\section*{Finding the order and gap of a multipactor from its voltage band}

\textbf{Data.} Two parallel silver plates in vacuum carry a voltage of amplitude $V$ at $f=1$ GHz. These readings were made up for this exercise and rounded. A phase-stable two-surface multipactor exists between
\[
V_-=354.4\ \text{V}\quad\text{and}\quad V_+=357.2\ \text{V}.
\]
Each reading has an independent standard error $u=0.1$ V. The voltmeter also has a common scale factor with standard error $s=1\,\%$, independent of the reading errors. The frequency is taken as exact. Find the resonance order $N$ and the gap $d$.

\textbf{Model.} The field is uniform, and electrons (mass $m$, charge $-q$) move without collisions, space charge or relativistic corrections. We assume that they leave at zero speed on impact and that each impact releases more than one electron on average, so phase alone sets the band edges.

Let $x$ be the distance from the emitting plate, $\theta=\omega t$ with $\omega=2\pi f$, and $qV\sin\theta/d$ the force towards the other plate. For launch phase $\varphi$, two integrations give
\begin{equation}
x=\frac{qV}{m\omega^2 d}F,\qquad F=(\theta-\varphi)\cos\varphi-\sin\theta+\sin\varphi .
\label{eq:x}
\end{equation}
The motion repeats in the opposite direction if $x=d$ at $\theta=\varphi+N\pi$ with $N$ odd:
\begin{equation}
V=\frac{m\omega^2d^2}{q\,(N\pi\cos\varphi+2\sin\varphi)} .
\label{eq:V}
\end{equation}

\textbf{Stability.} At fixed $V$ and $d$, arrival keeps $F$ constant. At resonance $\partial F/\partial\varphi=-N\pi\sin\varphi$ and $\partial F/\partial\theta=2\cos\varphi$, so a small phase error is multiplied per transit by
\begin{equation}
G=\frac{d\theta}{d\varphi}=\frac{N\pi}{2}\tan\varphi .
\end{equation}
Errors shrink if $|\tan\varphi|<2/(N\pi)$. An electron starting at rest moves away from its plate only if $0\le\varphi<\pi$. Stable phases near $\pi$ make the bracket in \eqref{eq:V} negative, which leaves $0\le\varphi<\arctan[2/(N\pi)]$. Over this range the bracket rises, so $V$ falls from $V_+$ towards $V_-$:
\begin{equation}
V_+=\frac{m\omega^2d^2}{qN\pi},\qquad
V_-=\frac{m\omega^2d^2}{q\sqrt{N^2\pi^2+4}} .
\label{eq:band}
\end{equation}

\textbf{Order.} The ratio of the edges eliminates $d$ and the scale factor. Treating $N$ as a continuous number $\nu$,
\begin{equation}
\nu=\frac{2V_-}{\pi\sqrt{V_+^2-V_-^2}},\qquad
\frac{\delta\nu}{\nu}=\frac{V_+^2}{V_+^2-V_-^2}\left(\frac{\delta V_-}{V_-}-\frac{\delta V_+}{V_+}\right).
\end{equation}
The prefactor equals $1+\nu^2\pi^2/4$, here 64.0. Adding the independent errors in quadrature gives $\nu=5.05\pm0.13$.

As a check without linearisation, predict $V_-$ from the measured $V_+$:

\begin{center}
\begin{tabular}{cc}
$N$ & predicted $V_-$ (V)\\ \hline
3 & 349.42\\
5 & 354.34\\
7 & 355.73
\end{tabular}
\end{center}

The difference between prediction and reading has a standard error below $\sqrt2\,u$. Orders 3 and 7 miss by more than five times this bound, and order 5 lies within it. The prediction rises with $N$, so all other odd orders miss by more still. Hence $N=5$.

Only the curve for $N=5$ has its minimum close to the measured lower edge; the minimum for $N=3$ lies well below it and that for $N=7$ above it. The curves show the resonant voltage \eqref{eq:V} against launch phase, with the gap for each order chosen so that $V$ at $\varphi=0$ equals the measured $V_+=357.2$ V. On each curve the stable phases run from zero up to the minimum, which is the predicted $V_-$.

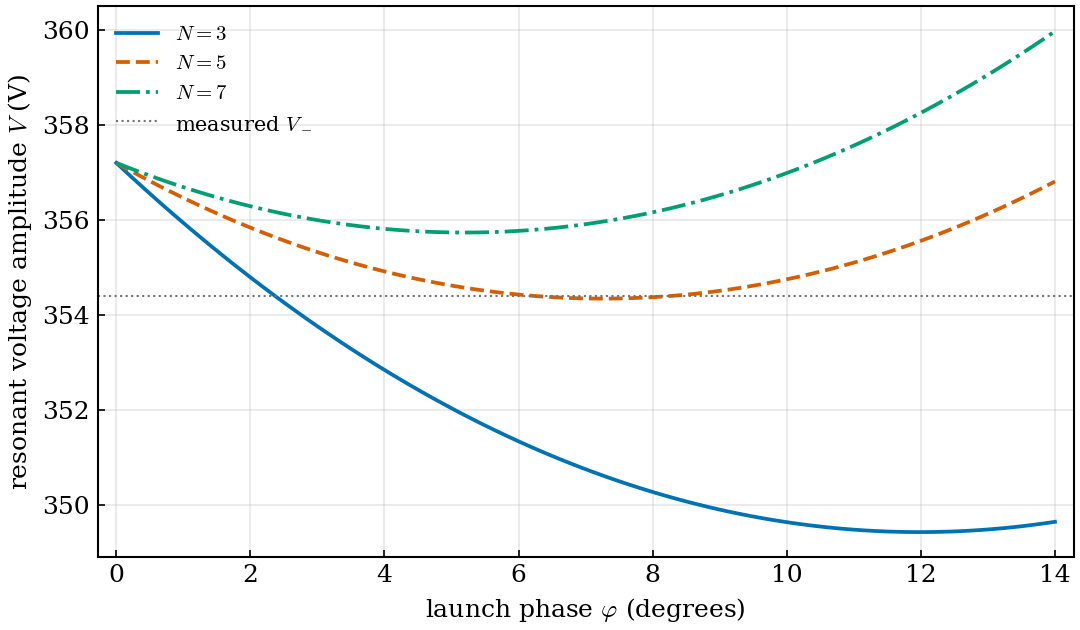

\textbf{Gap.} With $N$ fixed, the upper edge gives
\begin{equation}
d=\sqrt{\frac{qN\pi V_+}{m\omega^2}},\qquad
\frac{u_d}{d}=\frac12\sqrt{s^2+\left(\frac{u}{V_+}\right)^2}.
\end{equation}
The square root halves the relative voltage error. The result is $d=5.000\pm0.025$ mm, and the stable launch phases run from zero up to, but not including, 7.26$^\circ$.